# Pollaczek polynomials of the Coulomb J-matrix

## Problem

An electron of angular momentum $l$ moves in the attractive potential $-Z/r$.

- **(a)** Show that $H-E$ is tridiagonal in a Laguerre basis.
- **(b)** Show that the coefficients of the regular Coulomb wave are Pollaczek polynomials times a common factor.
- **(c)** Find the measure with respect to which these polynomials are orthogonal.
- **(d)** Show that the pseudostates of a finite basis give the Gauss rule of this measure.
- **(e)** Derive the phase shift caused by an added potential acting among the first $N$ basis functions.
- **(f)** Evaluate the s-wave phase shift for a static model of an electron scattered by Li⁺.

## Premises and conventions

Hartree atomic units are used, with lengths in Bohr radii $a_0$ and energies in hartrees $E_h$. The motion is nonrelativistic, the centre is fixed, and radial functions vanish at $r=0$. Brackets denote integrals over $r$ from $0$ to $\infty$ with weight $1$. For $Z>0$ and $l=0,1,2,\dots$,

$$H=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr .$$

Put $\mu=l+1$ and $y=\lambda r$, with a scale $\lambda>0$. The basis is

$$u_n(r)=h_n^{-1/2}\,y^{l+1}e^{-y/2}L_n^{2l+1}(y),\qquad h_n=\frac{(n+2l+1)!}{n!},\qquad n=0,1,\dots \tag{1}$$

The Laguerre polynomials $L_n\equiv L_n^{2l+1}$ obey

$$\begin{aligned}&\int_0^\infty y^{2l+1}e^{-y}L_nL_m\,dy=h_n\delta_{nm},\\ &yL_n''+(2\mu-y)L_n'+nL_n=0,\\ &yL_n=2(n+\mu)L_n-(n+1)L_{n+1}-(n+2l+1)L_{n-1}.\end{aligned} \tag{2}$$

For $E\ne-\lambda^2/8$ define

$$x=\frac{E-\lambda^2/8}{E+\lambda^2/8},\qquad g=\frac{E+\lambda^2/8}{\lambda}=\frac{\lambda}{4(1-x)}, \tag{3}$$

and abbreviate

$$c=\frac{2Z}{\lambda},\qquad w_n=n+\mu-c,\qquad b_n=\sqrt{n(n+2l+1)} .$$

The scale is chosen so that

$$\lambda>\frac{2Z}{l+1}, \tag{4}$$

which is the condition $c<\mu$ and makes every $w_n$ positive.

## (a) The tridiagonal matrix

The first line of (2) gives $\langle u_n|1/r|u_m\rangle=\delta_{nm}$. The coefficient of $u_n$ in a function $\psi$ is therefore $\langle u_n/r|\psi\rangle$.

Differentiating (1) twice gives

$$\frac{d^2u_n}{dy^2}=h_n^{-1/2}y^\mu e^{-y/2}\left[L_n''+\Big(\frac{2\mu}{y}-1\Big)L_n'+\Big(\frac{l(l+1)}{y^2}-\frac\mu y+\frac14\Big)L_n\right].$$

By the second line of (2), the two derivative terms add up to $-nL_n/y$. On insertion into $H$ the centrifugal terms cancel, leaving

$$\Big(H+\frac{\lambda^2}{8}\Big)u_n=\Big[\frac{\lambda(n+\mu)}{2}-Z\Big]\frac{u_n}{r}=\frac{\lambda w_n}{2}\,\frac{u_n}{r}. \tag{5}$$

Since $h_{n+1}/h_n=(n+2\mu)/(n+1)$, the third line of (2) becomes

$$y\,u_n=2(n+\mu)u_n-b_{n+1}u_{n+1}-b_nu_{n-1}. \tag{6}$$

Now write $H-E=(H+\lambda^2/8)-\lambda g$ and $\lambda u_n=y\,u_n/r$. By (5) and (6), the coefficient of $u_n/r$ in $(H-E)u_n$ is $\lambda w_n/2-2g(n+\mu)$. With $\lambda/2=2g(1-x)$ and $n+\mu=w_n+c$, this equals $-2g(w_nx+c)$. Hence

$$(H-E)u_n=\frac gr\Big[b_{n+1}u_{n+1}-2(w_nx+c)\,u_n+b_nu_{n-1}\Big]. \tag{7}$$

Projecting on $u_m$ gives the **J-matrix** $J_{mn}=\langle u_m|H-E|u_n\rangle$:

$$\boxed{J_{nn}=-2g(w_nx+c),\qquad J_{n,n+1}=J_{n+1,n}=g\,b_{n+1},}\tag{8}$$

with zeros elsewhere. The overlap $S_{mn}=\langle u_m|u_n\rangle$ follows from (6) and is also tridiagonal:

$$S_{nn}=\frac{2(n+\mu)}{\lambda},\qquad S_{n,n+1}=S_{n+1,n}=-\frac{b_{n+1}}{\lambda}. \tag{9}$$

## (b) The Pollaczek polynomials

**Step 1: the Coulomb wave.** For $E=k^2/2>0$, equation (3) gives $-1<x<1$. Put $x=\cos\theta$ with $0<\theta<\pi$. Then

$$\tan\frac\theta2=\frac{\lambda}{2k},\qquad \sin\theta=\frac{k}{2g},\qquad \tau\equiv\frac Zk=c\tan\frac\theta2 . \tag{10}$$

The regular solution of $(H-E)F_l=0$ is

$$F_l=\frac{2^le^{\pi\tau/2}|\Gamma(\mu+i\tau)|}{\Gamma(2\mu)}\,(kr)^\mu e^{-ikr}\,{}_1F_1(\mu+i\tau;2\mu;2ikr).$$

At large $r$ it behaves as $\sin(kr+\tau\ln2kr-l\pi/2+\sigma_l)$, where $\sigma_l=\arg\Gamma(\mu-i\tau)$. The irregular solution $G_l$ is the one with the cosine in place of the sine.

**Step 2: the recurrence.** Let $s_n=\langle u_n/r|F_l\rangle$. Two integrations by parts give $\langle(H-E)u_n|F_l\rangle=0$. The boundary terms vanish because both functions behave as $r^{l+1}$ at the origin and $u_n$ decays exponentially. By (7), $s_n=s_0\,p_n(x)$, where

$$b_{n+1}p_{n+1}-2(w_nx+c)\,p_n+b_np_{n-1}=0,\qquad p_0=1,\quad p_{-1}=0. \tag{11}$$

As no $w_n$ vanishes, $p_n$ is a polynomial of degree $n$ in $x$. The substitution $p_n=\sqrt{h_0/h_n}\,P_n$ removes the square roots:

$$(n+1)P_{n+1}=2\big[(n+\mu-c)x+c\big]P_n-(n+2\mu-1)P_{n-1}. \tag{12}$$

The Pollaczek polynomials $P_n^{\mu}(x;a,a')$ are defined by this recurrence with $(n+\mu+a)x+a'$ in the square bracket, and with $P_0=1$, $P_{-1}=0$. Therefore

$$\boxed{P_n=P_n^{\,l+1}\Big(x;-\frac{2Z}{\lambda},\frac{2Z}{\lambda}\Big).}$$

**Step 3: the generating function.** For complex energy write $E=-\kappa^2/2$ with $\operatorname{Re}\kappa>0$, and define

$$\xi=\frac{2\kappa-\lambda}{2\kappa+\lambda},\qquad \nu=\frac Z\kappa=c\,\frac{1-\xi}{1+\xi},\qquad\text{so that}\quad x=\frac12\Big(\xi+\frac1\xi\Big). \tag{13}$$

The disc $|\xi|<1$ maps one to one onto the $x$ plane cut along $[-1,1]$, with $\xi=0$ at infinity. Because $dx/dE>0$, the limit $E+i0$ at positive energy is the limit $x+i0$. There $\kappa=-ik$, $\xi=e^{-i\theta}$ and $\nu=i\tau$.

From (13), $2c(1-x)=\nu(\xi-1/\xi)$, so

$$2(w_nx+c)=(n+\mu+\nu)\,\xi+(n+\mu-\nu)/\xi . \tag{14}$$

Multiply (12) by $t^n$ and sum over $n$. The series $\Phi(t)=\sum_nP_nt^n$ then obeys

$$(1-t\xi)(1-t/\xi)\,\Phi'=\big[(\mu+\nu)(\xi-t)+(\mu-\nu)(1/\xi-t)\big]\Phi .$$

Integration with $\Phi(0)=1$ gives

$$\sum_{n=0}^\infty P_nt^n=(1-t\xi)^{-\mu-\nu}(1-t/\xi)^{-\mu+\nu},\qquad |t|<|\xi| .$$

**Step 4: the common factor.** With $z=\lambda/2+ik$, the Laplace transform of the confluent hypergeometric function is

$$\int_0^\infty r^{2\mu-1}e^{-zr}\,{}_1F_1(\mu+i\tau;2\mu;2ikr)\,dr=\Gamma(2\mu)\,z^{-\mu+i\tau}\,\bar z^{\,-\mu-i\tau}.$$

By (10), $\arg z=(\pi-\theta)/2$ and $\lambda k/|z|^2=\sin\theta$. Inserting these in $s_0=\langle u_0/r|F_l\rangle$ yields

$$s_0=\frac{(2\sin\theta)^{\mu}\,e^{(\theta-\pi/2)\tau}\,|\Gamma(\mu+i\tau)|}{2\sqrt{h_0}},\qquad s_n=s_0\sqrt{\frac{h_0}{h_n}}\;P_n(x). \tag{15}$$

## (c) The measure

**Step 1: existence and uniqueness.** By (4), the polynomials $q_n=\sqrt{w_n/w_0}\,p_n$ are real. Equation (11) turns into

$$xq_n=\beta_{n+1}q_{n+1}+\alpha_nq_n+\beta_nq_{n-1},\qquad \alpha_n=-\frac{c}{w_n},\qquad \beta_n=\frac{b_n}{2\sqrt{w_nw_{n-1}}}, \tag{16}$$

with $\beta_0=0$. Let $X$ be the symmetric tridiagonal matrix with diagonal $\alpha_0,\alpha_1,\dots$ and off-diagonal $\beta_1,\beta_2,\dots$. With $W=\operatorname{diag}(w_n)$, equation (8) reads

$$J=2g\,W^{1/2}(X-x)\,W^{1/2}. \tag{17}$$

Since $\alpha_n\to0$ and $\beta_n\to1/2$, $X$ is a bounded self-adjoint operator on square-summable sequences. Let $e_n$ be the unit vectors. The spectral theorem supplies a positive measure $\varrho$ of total mass $1$ and compact support with

$$\int x^m\,d\varrho=(X^m)_{00}. \tag{18}$$

By the Weierstrass approximation theorem, these moments determine a measure of compact support uniquely. Induction on (16) gives $q_n(X)e_0=e_n$, and hence $\int q_nq_m\,d\varrho=\delta_{nm}$.

The measure is recovered from its Stieltjes transform,

$$Y(x)=\int\frac{d\varrho(x')}{x-x'}=\big[(x-X)^{-1}\big]_{00}.$$

**Step 2: a decaying solution.** For $\operatorname{Re}\nu<\mu$ define

$$R_n=\xi^{n+1}\int_0^1v^nK(v)\,dv,\qquad K(v)=(1-v)^{\mu-\nu-1}(1-\xi^2v)^{\mu+\nu-1}, \tag{19}$$

with principal branches. Euler's integral for the hypergeometric function gives

$$R_n=\xi^{n+1}\,\frac{n!\,\Gamma(\mu-\nu)}{\Gamma(n+1+\mu-\nu)}\;{}_2F_1(1-\mu-\nu,\,n+1;\,n+1+\mu-\nu;\,\xi^2). \tag{20}$$

The product rule gives

$$\begin{aligned}&\frac{d}{dv}\Big[v^n(1-v)^{\mu-\nu}(1-\xi^2v)^{\mu+\nu}\Big]\\&\quad=K\Big\{nv^{n-1}-\big[n+\mu-\nu+(n+\mu+\nu)\xi^2\big]v^n+(n+2\mu)\xi^2v^{n+1}\Big\}.\end{aligned}$$

Multiply by $\xi^n$ and integrate from $0$ to $1$. The bracket on the left vanishes at $v=1$ and equals $\delta_{n0}$ at $v=0$. With (14),

$$(n+2\mu)R_{n+1}-2(w_nx+c)R_n+nR_{n-1}=-\delta_{n0}.$$

The sequence $f_n=\sqrt{h_n/h_0}\,R_n$ therefore satisfies (11) with a source:

$$b_{n+1}f_{n+1}-2(w_nx+c)f_n+b_nf_{n-1}=-\delta_{n0}. \tag{21}$$

By (17), this says that $x-X$ maps the vector $W^{1/2}f$ to $e_0/(2\sqrt{w_0})$. For $|\xi|<1$ that vector is square-summable, because (19) bounds $|R_n|$ by a constant times $|\xi|^n$. For large $|x|$ the operator $x-X$ is invertible, and $\nu$ is close to $c<\mu$, so (19) applies. Taking the component $n=0$ gives

$$Y(x)=2w_0R_0, \tag{22}$$

which extends to the cut plane by analytic continuation.

**Step 3: the point masses.** Expand the second factor of $K$ about $v=1$ by Taylor's formula, using $1-\xi^2v=(1-\xi^2)+\xi^2(1-v)$. The term in $(1-v)^j$ contributes to $R_0$ the amount

$$\binom{\mu+\nu-1}{j}\,\frac{\xi^{2j+1}(1-\xi^2)^{\mu+\nu-1-j}}{\mu+j-\nu}.$$

The remainder after this term gives an integral that is analytic for $\operatorname{Re}\nu<\mu+j+1$. Thus $Y$ is meromorphic in the cut plane, with simple poles at $\nu=\nu_j=l+1+j$ for $j=0,1,\dots$. By (13) these lie at

$$E_j=-\frac{Z^2}{2\nu_j^2},\qquad \xi_j=-\frac{\nu_j-c}{\nu_j+c},\qquad x_j=-\frac{\nu_j^2+c^2}{\nu_j^2-c^2}. \tag{23}$$

The $E_j$ are the Coulomb bound levels with principal quantum number $\nu_j$. Condition (4) gives $\nu_j>c$, so the $x_j$ lie below $-1$ and accumulate at $-1$.

The mass $M_j$ at $x_j$ is the residue of $Y$. From $\nu^2=c^2(x-1)/(x+1)$,

$$\frac{d\nu}{dx}=\frac{\nu}{x^2-1}=\frac{4\xi^2\nu}{(1-\xi^2)^2}.$$

The factor $1/(\nu_j-\nu)$ has residue $-1/(d\nu/dx)$. Since $\xi_j<0$, the result is positive:

$$M_j=\frac{w_0}{2\nu_j}\binom{\nu_j+l}{2l+1}\,|\xi_j|^{2j-1}\,(1-\xi_j^2)^{2l+3}. \tag{24}$$

**Step 4: the density.** On $-1<x<1$ the boundary values of $Y$ are continuous. The Stieltjes inversion formula then gives a density $\rho(x)=-\pi^{-1}\operatorname{Im}Y(x+i0)$. Substituting $t=\xi v$ in (19) gives

$$R_0=\int_0^\xi(1-t/\xi)^{\mu-\nu-1}(1-t\xi)^{\mu+\nu-1}\,dt .$$

Passing from $x+i0$ to $x-i0$ replaces $(\xi,\nu)$ by $(1/\xi,-\nu)$, which leaves the integrand unchanged. The difference $2i\operatorname{Im}R_0$ of the two boundary values is therefore the integral from $e^{i\theta}$ to $e^{-i\theta}$.

The integrand is analytic in the unit disc, so the path may be taken along the chord $t=e^{i\theta}-2iu\sin\theta$, with $0\le u\le1$. On the chord,

$$1-t\xi=2u\sin\theta\;e^{i(\pi/2-\theta)},\qquad 1-t/\xi=2(1-u)\sin\theta\;e^{-i(\pi/2-\theta)}.$$

With $\nu=i\tau$ the two phase factors combine to $e^{(2\theta-\pi)\tau}$. The remaining integral over $u$ is the beta function $\Gamma(\mu+i\tau)\Gamma(\mu-i\tau)/\Gamma(2\mu)$. Using $dt=-2i\sin\theta\,du$ and comparing with (15),

$$\operatorname{Im}R_0=-\frac{(2\sin\theta)^{2l+1}e^{(2\theta-\pi)\tau}|\Gamma(\mu+i\tau)|^2}{2\,(2l+1)!}=-\frac{s_0^2}{\sin\theta}. \tag{25}$$

By (22),

$$\rho(x)=\frac{w_0}{\pi\,(2l+1)!}\,(2\sin\theta)^{2l+1}\,e^{(2\theta-\pi)\tau}\,|\Gamma(l+1+i\tau)|^2. \tag{26}$$

**Step 5: the end points.** A mass at $x=\pm1$ would be an eigenvalue of $X$, and would require $\sum_nq_n^2<\infty$ there. Note that $q_n^2\ge p_n^2$.

At $x=1$, (12) is solved by $P_n=h_n/h_0$, so $p_n^2\ge1$ and the sum diverges. At $x=-1$, comparison of (12) with (2) gives $P_n=(-1)^nL_n^{2l+1}(4c)$. By Fejér's asymptotic formula, $|p_n|$ then behaves as $n^{-1/4}|\cos(4\sqrt{cn}+\text{const})|$ up to a constant factor, and the sum diverges again. Neither end point carries mass.

**Result.** Since $q_n^2=(w_nh_0/w_0h_n)P_n^2$,

$$\boxed{\int_{-1}^1P_nP_m\,\rho\,dx+\sum_{j=0}^\infty M_j\,P_n(x_j)P_m(x_j)=\frac{w_0h_n}{w_nh_0}\,\delta_{nm}.}\tag{27}$$

The interval $-1<x<1$ carries the continuum $E>0$, and the point masses carry the bound levels.

## (d) Pseudostates as a Gauss rule

**Step 1: the nodes.** A pseudostate is a Rayleigh–Ritz eigenfunction $\psi_i=\sum_{n<N}C_{ni}u_n$ of $H$, normalised by $\langle\psi_i|\psi_i\rangle=1$. Its energy $\tilde E_i$ is fixed by

$$\sum_{m<N}J_{nm}(\tilde E_i)\,C_{mi}=0,\qquad n<N .$$

Let $\tilde x_i$ and $\tilde g_i$ be the values of (3) at this energy. Taking the expectation value of $H+\lambda^2/8$ with (5) gives

$$\sum_{n<N}w_nC_{ni}^2=2\tilde g_i>0 .$$

By (17), the numbers $\sqrt{w_n/2\tilde g_i}\;C_{ni}$ then form a unit eigenvector of $X_N$, the leading $N\times N$ block of $X$, with eigenvalue $\tilde x_i$.

The first $N-1$ rows of this eigenvalue equation are the recurrence (16), so the components are proportional to $q_n(\tilde x_i)$. The last row lacks the term $\beta_Nq_N$, and so it requires $q_N(\tilde x_i)=0$. Each eigenvector is fixed by its first component, so the $N$ eigenvalues are distinct. They are the zeros of $P_N$.

**Step 2: the weights.** Let $\omega_i$ be the squared first component of the unit eigenvector. Since $C_{0i}=\langle u_0/r|\psi_i\rangle$,

$$\omega_i=\frac{1}{\sum_{n<N}q_n(\tilde x_i)^2}=\frac{w_0}{2\tilde g_i}\,\big|\langle u_0/r|\psi_i\rangle\big|^2>0. \tag{28}$$

The spectral decomposition of $X_N$ gives $(X_N^m)_{00}=\sum_i\omega_i\tilde x_i^{\,m}$.

**Step 3: the degree.** The element $(X^m)_{00}$ is a sum over paths of $m$ steps from index $0$ back to $0$, each step changing the index by at most one. A path that reaches index $N$ needs at least $2N$ steps. Hence $(X^m)_{00}=(X_N^m)_{00}$ for $m\le2N-1$. By (18), every polynomial $Q$ of degree at most $2N-1$ satisfies

$$\boxed{\int_{-1}^1Q\,\rho\,dx+\sum_{j=0}^\infty M_j\,Q(x_j)=\sum_{i=1}^N\omega_i\,Q(\tilde x_i).}\tag{29}$$

This is the $N$-point Gauss rule of $\varrho$ in the variable $x$. For $m=2N$ a single path reaches index $N$, so the true moment exceeds the Gauss sum by $\beta_1^2\beta_2^2\cdots\beta_N^2$.

## (e) The phase shift

**Step 1: the added potential.** Let $V(r)$ be real, with finite elements $V_{nm}=\langle u_n|V|u_m\rangle$. Define

$$V_N=\sum_{n,m<N}|u_n/r\rangle\,V_{nm}\,\langle u_m/r| .$$

This operator has the elements $V_{nm}$ for $n,m<N$ and zeros elsewhere. Its phase shift $\delta$, measured from the Coulomb phase $\sigma_l$, is defined modulo $\pi$ by $\psi\propto F_l\cos\delta+G_l\sin\delta$ at large $r$.

The outgoing resolvent $(E+i0-H)^{-1}$ has the kernel $-(2/k)F_l(r_<)[G_l+iF_l](r_>)$, where $r_<$ and $r_>$ are the smaller and the larger radius. The Lippmann–Schwinger equation is

$$\psi=F_l+(E+i0-H)^{-1}V_N\psi . \tag{30}$$

At large $r$ its solution has the form $F_l+e^{i\delta}\sin\delta\,(G_l+iF_l)$, which equals $e^{i\delta}(F_l\cos\delta+G_l\sin\delta)$. With $d_n=\langle u_n/r|\psi\rangle$, the kernel gives

$$e^{i\delta}\sin\delta=-\frac2k\sum_{n,m<N}s_nV_{nm}d_m . \tag{31}$$

**Step 2: the Green matrix.** Take $E$ slightly above the positive real axis, so that $|\xi|<1$ and $\operatorname{Re}\nu<\mu$. Put

$$\mathcal G_{nm}=\langle u_n/r|(E-H)^{-1}|u_m/r\rangle .$$

Equation (7) gives $J\mathcal G=-1$. The function $\chi=(E-H)^{-1}(u_m/r)$ has finite norm and kinetic energy, so $\int|\chi|^2dr/r$ is finite by the Hardy and Cauchy–Schwarz inequalities. Bessel's inequality then makes each column of $\mathcal G$ square-summable.

Multiply (11) by $f_n$ and (21) by $p_n$, subtract, and sum from $0$ to $n$. The sum telescopes to

$$b_{n+1}(p_{n+1}f_n-p_nf_{n+1})=1. \tag{32}$$

As $f_n$ decays geometrically, (32) shows that $p_n$ is unbounded. The square-summable solution of $J\mathcal G=-1$ is therefore unique. It is

$$\mathcal G_{nm}=\frac1g\,p_{\min(n,m)}\,f_{\max(n,m)}, \tag{33}$$

because the rows $n\ne m$ are satisfied by (11) and (21), and the row $n=m$ by (32). Now let $E$ approach the real axis.

**Step 3: the outer coefficients.** For real $x$ the source in (21) is real, so $\operatorname{Im}f_n$ obeys (11). With (25), $\operatorname{Im}f_n=-s_0s_n/\sin\theta$.

Project (30) on $u_n/r$ with $n\ge N-1$, and use (33), (31) and $k/2g=\sin\theta$:

$$d_n=s_n-\frac{\sin\theta}{s_0}\,e^{i\delta}\sin\delta\;f_n=-\frac{\sin\theta}{s_0}\,e^{i\delta}\operatorname{Im}\big(e^{i\delta}f_n\big). \tag{34}$$

**Step 4: matching.** Projecting $(H+V_N-E)\psi=0$ on $u_n$ with $n<N$ gives

$$\sum_{m<N}(J+V)_{nm}\,d_m=-g\,b_N\,d_N\,\delta_{n,N-1}.$$

At energies where the $N\times N$ block $(J+V)_N$ is invertible, it follows that

$$d_{N-1}+D\,d_N=0,\qquad D=g\,b_N\big[(J+V)_N^{-1}\big]_{N-1,N-1}. \tag{35}$$

The number $D$ is real. Inserting (34) gives $\operatorname{Im}[e^{i\delta}(f_{N-1}+Df_N)]=0$, that is,

$$\boxed{\tan\delta=-\frac{\operatorname{Im}(f_{N-1}+Df_N)}{\operatorname{Re}(f_{N-1}+Df_N)},}\tag{36}$$

where $f_n$ is evaluated from (20) at $\xi=e^{-i\theta}$ and $\nu=i\tau$. The result holds for the Hamiltonian $H+V_N$ at $E>0$, with $\lambda$ chosen according to (4).

## (f) Illustration: an electron scattered by Li⁺

**The model.** The ion is a fixed nucleus of charge $3$ with two electrons frozen in a 1s orbital, each of density $(\zeta^3/\pi)e^{-2\zeta r}$. The exponent is an assumed parameter, $\zeta$ = 2.7 $a_0^{-1}$. The projectile moves in the electrostatic field of these charges, without exchange or polarisation, and the numbers below belong to this model.

By Gauss's law, each core electron contributes the potential energy $1/r-(\zeta+1/r)e^{-2\zeta r}$. Adding the nuclear term $-3/r$ gives $Z=1$ and

$$V(r)=-2\Big(\zeta+\frac1r\Big)e^{-2\zeta r}.$$

**The matrix of $V$.** Put $\gamma=\lambda/(\lambda+2\zeta)$. The substitution $y=\gamma y'$ turns the factor $e^{-y-2\zeta r}$ in $V_{nm}$ into $e^{-y'}$. The multiplication theorem for Laguerre polynomials reads

$$L_n(\gamma y')=\sum_{j=0}^n\binom{n+2l+1}{n-j}\gamma^j(1-\gamma)^{n-j}L_j(y').$$

The $1/r$ term then reduces to the orthogonality relation in (2), and the $\zeta$ term to the overlap (9). As matrices,

$$V=-2\gamma^{2\mu}\,B\,(1+\zeta\gamma S)\,B^{\mathsf T},\qquad B_{nj}=\sqrt{\binom nj\binom{n+2l+1}{n-j}}\;\gamma^j(1-\gamma)^{n-j}. \tag{37}$$

Since $B$ is lower triangular, the leading $N\times N$ block of $V$ follows from the leading blocks of $B$ and $S$.

**The Coulomb measure.** Take $l=0$ and $\lambda$ = 4.0 $a_0^{-1}$. Then $c$ = 0.50, which satisfies (4). The density (26) integrates to 0.4121. The masses (24), summed to $\nu_j$ = 300, add up to 0.5879, of which the lowest level contributes 0.5267. Continuum and masses together give 1.0000, as (27) requires for $n=m=0$.

For $N=4$ the pseudostates of the Coulomb Hamiltonian $H$ give the following Gauss rule.

| $i$ | $\tilde E_i/E_h$ | $\tilde x_i$ | $\omega_i$ |
|---|---|---|---|
| 1 | -0.4978 | -1.6627 | 0.5387 |
| 2 | 0.2076 | -0.8119 | 0.2064 |
| 3 | 2.1970 | 0.0469 | 0.1822 |
| 4 | 14.0931 | 0.7514 | 0.0727 |

For $Q=x^7$, of the highest degree that (29) covers, the Gauss sum is −18.961. The integral and the point masses on the left of (29) give −18.961.

The plot below shows the mass accumulated up to $x$ by the measure $\varrho$ and by its Gauss rule with $N=4$, for $l=0$ and $c$ = 0.50. The measure rises by the jumps $M_j$ at the bound levels, reaches 0.5879 at the threshold $x=-1$, and then grows continuously to $1$ through the continuum. The Gauss rule replaces it by four steps of height $\omega_i$: the first nearly reproduces the jump at the lowest level, and the other three lie in the continuum, where the true curve passes through each of them.

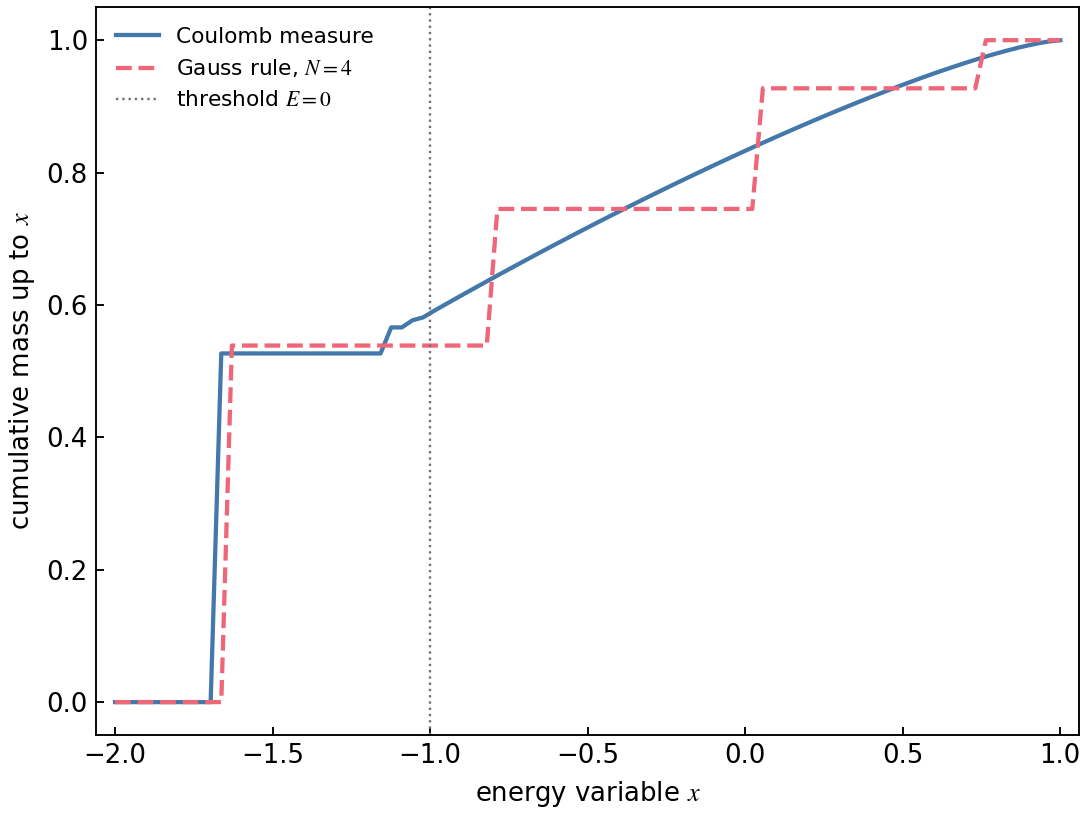

**The phase shifts.** Equations (8), (20) and (35)–(37) give the s-wave phase shift of $V_N$, listed below between $-\pi/2$ and $\pi/2$ for $N=10$ and $N=30$.

The last column is obtained without the Laguerre basis. The radial equation with the local potential $V(r)$ is solved in integral form by Chebyshev collocation out to $r$ = 4.0 $a_0$. The solution is matched to a multiple of $F_0\cos\delta+G_0\sin\delta$ at that radius and at $r$ = 3.5 $a_0$.

| $ka_0$ | $E$ (eV) | $x$ | $\delta$ (rad), $N=10$ | $\delta$ (rad), $N=30$ | $\delta$ (rad), local $V$ |
|---|---|---|---|---|---|
| 0.5 | 3.40 | -0.8824 | 0.9497 | 0.9348 | 0.9337 |
| 1.0 | 13.6 | -0.6000 | 0.9012 | 0.8925 | 0.8905 |
| 1.5 | 30.6 | -0.2800 | 0.8380 | 0.8324 | 0.8313 |

At each of the three energies, the J-matrix phase shift with $N=30$ agrees with that of the local model potential to within 1 per cent.